# Temperature dependence of precursor-mediated initial sticking

**Conventions**

- $T$ is the surface temperature; the gas temperature $T_g$ is held fixed.
- $s_0$ is the chemisorbed fraction of the impinging molecules at vanishing coverage.
- $\alpha$ is the fraction trapped in the precursor state, a weakly bound state thermalised at $T$. The remaining $1-\alpha$ is reflected.
- A trapped molecule chemisorbs with rate constant $k_a$ or desorbs with rate constant $k_d$. Chemisorption is irreversible, and no molecule chemisorbs without first being trapped.
- $E_a$ and $E_d$ are activation energies per molecule, both counted from the bottom of the precursor well.
- $\Delta = E_d - E_a$, $\;r=\nu_d/\nu_a$, $\;q = k_d/k_a$.

## Problem 1. One trapped molecule

Find the probability that a trapped molecule chemisorbs, and from it $s_0$.

**Solution.** Let $S(t)$ be the probability that the molecule is still in the precursor state at time $t$ after trapping. Two first-order exits give

$$\frac{dS}{dt}=-(k_a+k_d)S,\qquad S(0)=1,\qquad S=e^{-t/\tau},\qquad \tau=\frac{1}{k_a+k_d}.$$

Chemisorption in the interval $dt$ has probability $k_aS\,dt$. Summed over all times,

$$P_a=\int_0^\infty k_a e^{-(k_a+k_d)t}\,dt=\frac{k_a}{k_a+k_d}.$$

Trapping comes first, with probability $\alpha$. Hence

$$s_0=\alpha\,\frac{k_a}{k_a+k_d}=\frac{\alpha}{1+q}.$$

The ratio of the rate constants enters, not their size. Multiplying both by the same factor divides $\tau$ by that factor and leaves $s_0$ unchanged.

## Problem 2. A steady beam

A flux $F$ strikes the empty surface from $t=0$. Find the precursor density $n(t)$ and the relative shortfall of the chemisorption rate from $s_0F$ at $t=5\tau$.

**Solution.** At low coverage,

$$\frac{dn}{dt}=\alpha F-\frac{n}{\tau},\qquad n(0)=0\quad\Rightarrow\quad n=\alpha F\tau\left(1-e^{-t/\tau}\right).$$

The chemisorption rate per flux is

$$\frac{k_a n}{F}=\alpha k_a\tau\left(1-e^{-t/\tau}\right)=s_0\left(1-e^{-t/\tau}\right).$$

It approaches the $s_0$ of Problem 1. At $t=5\tau$ the relative shortfall is $e^{-5}=$ 0.0067.

Two bounds follow for later use:

- the precursor density stays below $\alpha F\tau$;
- the density chemisorbed up to $t=5\tau$ stays below the density trapped by then, $5\alpha F\tau$.

If $5\alpha F\tau$ is small against the density of reactive sites, the chemisorption rate comes within a relative 0.0067 of $s_0F$ while the surface is still nearly unreacted.

## Problem 3. Arrhenius rates

Insert $k_a=\nu_a e^{-E_a/k_BT}$ and $k_d=\nu_d e^{-E_d/k_BT}$. Which combinations of the four rate parameters can $s_0(T)$ reveal?

**Solution.** The ratio is

$$q=\frac{\nu_d}{\nu_a}\,e^{-(E_d-E_a)/k_BT}=r\,e^{-\Delta/k_BT},$$

so that

$$\boxed{\,s_0(T)=\frac{\alpha}{1+\dfrac{\nu_d}{\nu_a}\exp\!\left(-\dfrac{E_d-E_a}{k_BT}\right)}\,}$$

The four parameters enter through $r$ and $\Delta$. Adding the same energy to $E_a$ and $E_d$ changes the lifetime $\tau$ but not $s_0$.

Geometrically, $\Delta$ compares two barrier tops seen from one well:

- $\Delta>0$: the top towards chemisorption lies below the top towards desorption;
- $\Delta<0$: it lies above.

## Problem 4. Limits and half point

Take $\alpha$, $r$ and $\Delta$ independent of $T$. Find the limits of $s_0$ for $T\to0$ and $T\to\infty$, and the temperature at which $s_0=\alpha/2$.

**Solution.** The exponential tends to 1 for $T\to\infty$. For $T\to0$ it tends to 0 if $\Delta>0$ and diverges if $\Delta<0$.

| | $T\to0$ | $T\to\infty$ |
|---|---|---|
| $\Delta>0$ | $\alpha$ | $\alpha/(1+r)$ |
| $\Delta<0$ | $0$ | $\alpha/(1+r)$ |

The high-temperature limit is set by $\alpha$ and the prefactor ratio $r$.

Half of the trapped molecules chemisorb when $q=1$:

$$T_{1/2}=\frac{\Delta}{k_B\ln r}.$$

A positive $T_{1/2}$ requires $\Delta$ and $\ln r$ to have the same sign. With $r>1$ and $\Delta<0$, both factors of $q$ exceed 1, and desorption wins at every temperature.

## Problem 5. The sign rule

Under the premises of Problem 4, differentiate $s_0$. Give the condition for falling and for rising sticking, and the apparent activation energy $E_{app}=-k_B\,d\ln s_0/d(1/T)$.

**Solution.** First,

$$\frac{dq}{dT}=\frac{\Delta}{k_BT^2}\,q.$$

Then

$$\frac{ds_0}{dT}=-\frac{\alpha}{(1+q)^2}\frac{dq}{dT}=-\frac{\alpha}{1+q}\,\frac{q}{1+q}\,\frac{\Delta}{k_BT^2}.$$

Since $q/(1+q)=1-s_0/\alpha$,

$$\frac{ds_0}{dT}=-s_0\left(1-\frac{s_0}{\alpha}\right)\frac{E_d-E_a}{k_BT^2}.$$

The first two factors are positive because $0<s_0<\alpha$. Therefore:

- $E_d>E_a$: sticking falls with surface temperature;
- $E_d<E_a$: sticking rises;
- $E_d=E_a$: sticking is constant at $\alpha/(1+r)$.

The prefactors set the size of the slope through $s_0$, not its sign.

With $d(1/T)=-dT/T^2$,

$$E_{app}=k_BT^2\,\frac{d\ln s_0}{dT}=-\left(1-\frac{s_0}{\alpha}\right)\Delta.$$

For $\Delta\neq0$ its magnitude is smaller than $|\Delta|$. It tends to $E_a-E_d$ when $s_0/\alpha\to0$.

## Problem 6. When trapping and prefactors vary

Let $\alpha$ and $r$ depend on $T$. Generalise the slope.

**Solution.** From $\ln s_0=\ln\alpha-\ln(1+q)$ and $\ln q=\ln r-\Delta/k_BT$,

$$\frac{d\ln s_0}{dT}=\frac{d\ln\alpha}{dT}-\left(1-\frac{s_0}{\alpha}\right)\left[\frac{\Delta}{k_BT^2}+\frac{d\ln r}{dT}\right].$$

The sign rule of Problem 5 thus rests on constant $\alpha$ and $r$. Two cases:

- **Power law $r\propto T^m$, constant $\alpha$.** The bracket is $(\Delta+mk_BT)/k_BT^2$. The slope changes sign at $\Delta=-mk_BT$ instead of $\Delta=0$.
- **Falling $\alpha$, constant $r$, $\Delta<0$.** Sticking rises as long as $(1-s_0/\alpha)\,|\Delta|/k_BT^2$ exceeds $|d\ln\alpha/dT|$.

## Problem 7. From two readings to $\Delta$ and $r$

A model surface gives the made-up readings $s_0=$ 0.30 at 450 K and $s_0=$ 0.12 at 600 K. The trapping fraction is assumed to be $\alpha=$ 0.8 at both temperatures. Find $\Delta$ and $r$. Compare with the slope of a plot of $\ln s_0$ against $1/T$.

**Solution.** Solve the boxed formula for $q$:

$$q=\frac{\alpha}{s_0}-1,\qquad \ln\!\left(\frac{\alpha}{s_0}-1\right)=\ln r-\frac{\Delta}{k_BT}.$$

A plot of the left side against $1/T$ is straight, with slope $-\Delta/k_B$ and intercept $\ln r$. For two points $a$ and $b$,

$$\Delta=\frac{k_B\ln(q_b/q_a)}{1/T_a-1/T_b},\qquad r=q_a\,e^{\Delta/k_BT_a}.$$

Here $q_a=$ 1.67 and $q_b=$ 5.67. Hence $\Delta=$ 0.190 eV and $r=$ 223. Since $\Delta>0$, the barrier towards chemisorption is the lower one.

The plot of $\ln s_0$ gives instead

$$|E_{app}|=\frac{k_B\ln(s_a/s_b)}{1/T_a-1/T_b}=$$

0.142 eV. By Problem 5 this is the average of $(1-s_0/\alpha)\Delta$ over $1/T$ between the two points, so it lies below $\Delta$.

The result depends on the assumed $\alpha$. With $\alpha=1$ the same readings give $\Delta=$ 0.178 eV.

## Problem 8. A partly hydroxylated surface

A fraction $x$ of the adsorption sites carries a hydroxyl group. A precursor reacts with rate constant $k_a$ on such a site and not at all elsewhere. It desorbs with the same $k_d$ from every site and hops with rate $h$ to a randomly chosen site. Trapping is equally likely on all sites.

(a) Find $s_0$ for $hx/k_d\to\infty$.
(b) Let $x=e^{-(T-T_0)/\Theta}$ for $T\ge T_0$, with constant $\alpha$, $r$ and $\Delta$. Where does $s_0$ have a maximum?

**Solution (a).** Let $p_1$ and $p_2$ be the probabilities of eventual reaction from a site with and without hydroxyl. Balancing the exits from each kind of site,

$$\left[k_a+k_d+h(1-x)\right]p_1=k_a+h(1-x)\,p_2,\qquad (k_d+hx)\,p_2=hx\,p_1.$$

Eliminating $p_2$,

$$p_1=\frac{k_a}{k_a+k_d+\dfrac{h(1-x)k_d}{k_d+hx}}.$$

For $hx/k_d\to\infty$ the second equation gives $p_2\to p_1$. The last term in the denominator tends to $(1-x)k_d/x$. So

$$p_1=p_2=\frac{xk_a}{xk_a+k_d},\qquad s_0=\frac{\alpha}{1+\dfrac{r}{x}\,e^{-\Delta/k_BT}}.$$

Loss of hydroxyl acts like a smaller prefactor $\nu_a$: $r$ is replaced by $r/x$.

**Solution (b).** Put $r/x$ in place of $r$ in Problem 6. With $d\ln x/dT=-1/\Theta$,

$$\frac{d\ln s_0}{dT}=-\left(1-\frac{s_0}{\alpha}\right)\left[\frac{\Delta}{k_BT^2}+\frac1\Theta\right].$$

For $\Delta\ge0$ the bracket is positive and sticking falls throughout. For $\Delta<0$ the bracket is negative below

$$T_m=\sqrt{\frac{|\Delta|\,\Theta}{k_B}}$$

and positive above it. If $T_m>T_0$, sticking rises up to $T_m$ and falls beyond it. The position of the maximum does not depend on $\alpha$ or $r$.

## Problem 9. A cyclopentadienyl precursor on hydroxylated HfO$_2$

A metal precursor MCp$_n$ (Cp = C$_5$H$_5$) is trapped on hydroxylated HfO$_2$. It then desorbs or exchanges a ligand:

$$\mathrm{MCp}_n+\mathrm{HO{-}Hf}\;\longrightarrow\;\mathrm{Hf{-}O{-}MCp}_{n-1}+\mathrm{C_5H_6}.$$

The exchange is the chemisorption step and is taken as irreversible. Two model precursors, A and B, differ in their exchange barrier. All parameters are assumed:

| Parameter | A | B |
|---|---|---|
| $\alpha$ | 0.8 | 0.8 |
| $E_d$ (eV) | 0.85 | 0.85 |
| $E_a$ (eV) | 0.70 | 1.05 |
| $\nu_d$ (s$^{-1}$) | 10¹⁵ | 10¹⁵ |
| $\nu_a$ (s$^{-1}$) | 10¹³ | 10¹³ |

(a) Find $s_0$ at 450, 550 and 650 K with every site hydroxylated ($x=1$).
(b) Repeat with hydroxyl loss as in Problem 8, with $T_0=$ 450 K and an assumed $\Theta=$ 150 K. The surface is brought to $T$ before exposure, and fast hopping holds.
(c) Check the low-coverage premise for an assumed precursor pressure of 0.1 Pa, gas temperature 400 K, molecular mass 350 amu and site density 3 × 10¹⁴ cm$^{-2}$.

**Solution (a).** Both precursors have $r=$ 100. The energy differences are $\Delta_A=$ 0.150 eV and $\Delta_B=$ −0.200 eV. By the sign rule, A must stick less and B more as the surface gets hotter. The boxed formula gives:

| $T$ (K) | $s_0$, A | $s_0$, B |
|---|---|---|
| 450 | 0.259 | 4.60 × 10⁻⁵ |
| 550 | 0.153 | 1.18 × 10⁻⁴ |
| 650 | 0.102 | 2.25 × 10⁻⁴ |

For A the half point is $T_{1/2}=$ 378 K, below the range of the table. Desorption already takes more than half of the trapped molecules at all three temperatures. At 550 K the apparent activation energy of A is −0.121 eV, smaller in magnitude than $\Delta_A$.

For B there is no half point, since $r>1$ and $\Delta_B<0$. Its sticking rises but stays below $\alpha/(1+r)=$ 0.00792. A rising curve therefore does not imply high sticking.

**Solution (b).** Replace $r$ by $r/x$:

| $T$ (K) | $x$ | $s_0$, A | $s_0$, B |
|---|---|---|---|
| 450 | 1 | 0.259 | 4.60 × 10⁻⁵ |
| 550 | 0.513 | 0.0867 | 6.04 × 10⁻⁵ |
| 650 | 0.264 | 0.0296 | 5.93 × 10⁻⁵ |

For A, the rise of $k_d/k_a$ with $T$ and the hydroxyl loss both lower the sticking, which falls by a larger factor than in (a). For B, $k_d/k_a$ falls with $T$, which opposes the effect of the hydroxyl loss. The maximum lies at

$$T_m=\sqrt{|\Delta_B|\,\Theta/k_B}=$$

590 K, where $s_0=$ 6.16 × 10⁻⁵. Above $T_m$ the sticking of B falls although $E_d<E_a$: the number of reactive sites is no longer constant, which breaks the premise of constant $r$.

The sticking of B rises throughout when every site stays hydroxylated, but with hydroxyl loss it passes through a shallow maximum at $T_m$ and then falls. The curves show $s_0$ of B on a logarithmic scale against the surface temperature, for fixed $\alpha=$ 0.8, $r=$ 100, $\Delta_B=$ −0.200 eV and, in the case with loss, $T_0=$ 450 K and $\Theta=$ 150 K.

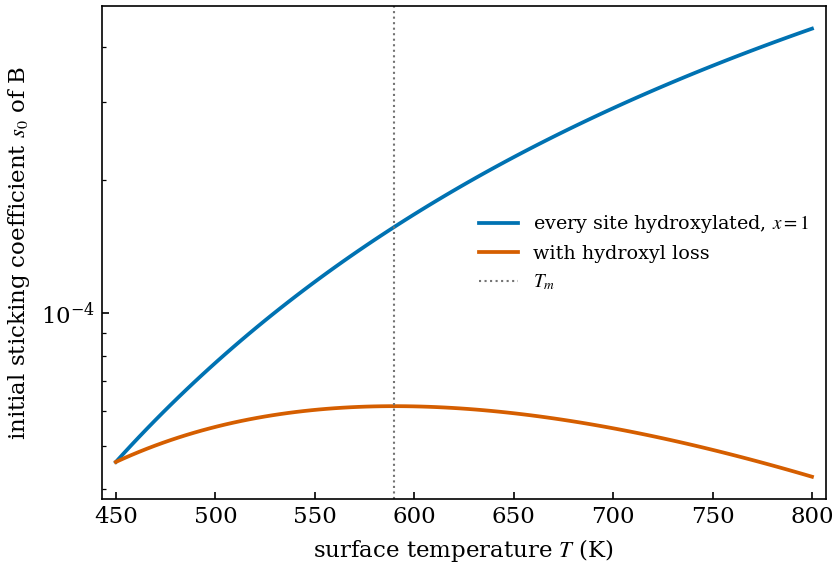

**Solution (c).** For an ideal gas with a Maxwell distribution the Hertz–Knudsen flux is

$$F=\frac{p}{\sqrt{2\pi m k_BT_g}}=$$

7.04 × 10¹⁶ cm$^{-2}$ s$^{-1}$. Since $\tau<1/k_d$, the bound of Problem 2 for the density chemisorbed up to $5\tau$, divided by the hydroxyl density $xN$, is smaller than

$$b(T)=\frac{5\alpha F}{k_d\,xN}.$$

The product $k_dx$ rises with $T$ if $E_d/k_BT^2>1/\Theta$. The left side is smallest at 650 K, where it is 0.0233 K$^{-1}$, against $1/\Theta=$ 0.00667 K$^{-1}$. So $b$ is largest at 450 K, where it equals 0.00311. With $x=1$ throughout, $b$ falls with $T$ from the same value.

Less than one hundredth of the hydroxyls is consumed by $t=5\tau$, for both precursors and at all temperatures of the tables. The precursor density, below $\alpha F\tau$, is smaller still than this bound. The tabulated values are thus initial sticking coefficients of the model.